In a round quantum wire, the transverse states with angular momentum $+\hbar$ and $-\hbar$ about the axis have equal energy. An oval cross-section replaces them by two standing states, one with its lobes along $x$ and one along $y$, whose energies differ by a splitting $\Delta E$. A rotating state contains both, so their relative phase drifts and the sense of rotation reverses periodically. The example shows one electron in an InGaAs wire with impenetrable walls, the ovality being treated to first order. It starts as an equal mix of the ground state and a rotating state.

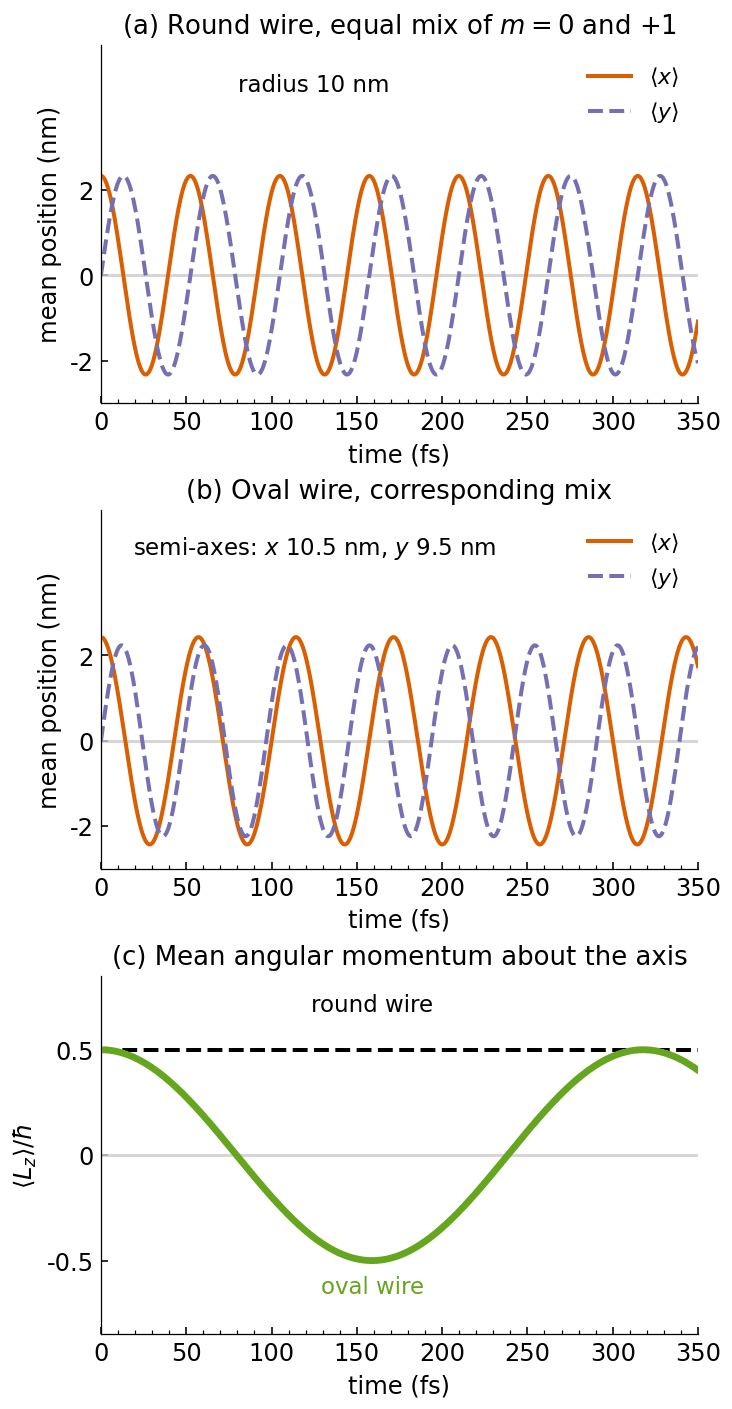

The splitting can be obtained from the green curve in (c). The time $T$ between its two maxima is one full cycle of the relative phase, so

$$\Delta E=\frac{h}{T},\qquad h=4136\ \text{meV fs}.$$

With $T$ read from the axis, this gives about 13 meV.

Panel (b) supplies the order of the levels. Each mean position oscillates at a frequency equal to the energy of its standing state above the ground state, divided by $h$. The curve with the longer period therefore belongs to the lower level: the state whose lobes lie along the oval's long axis.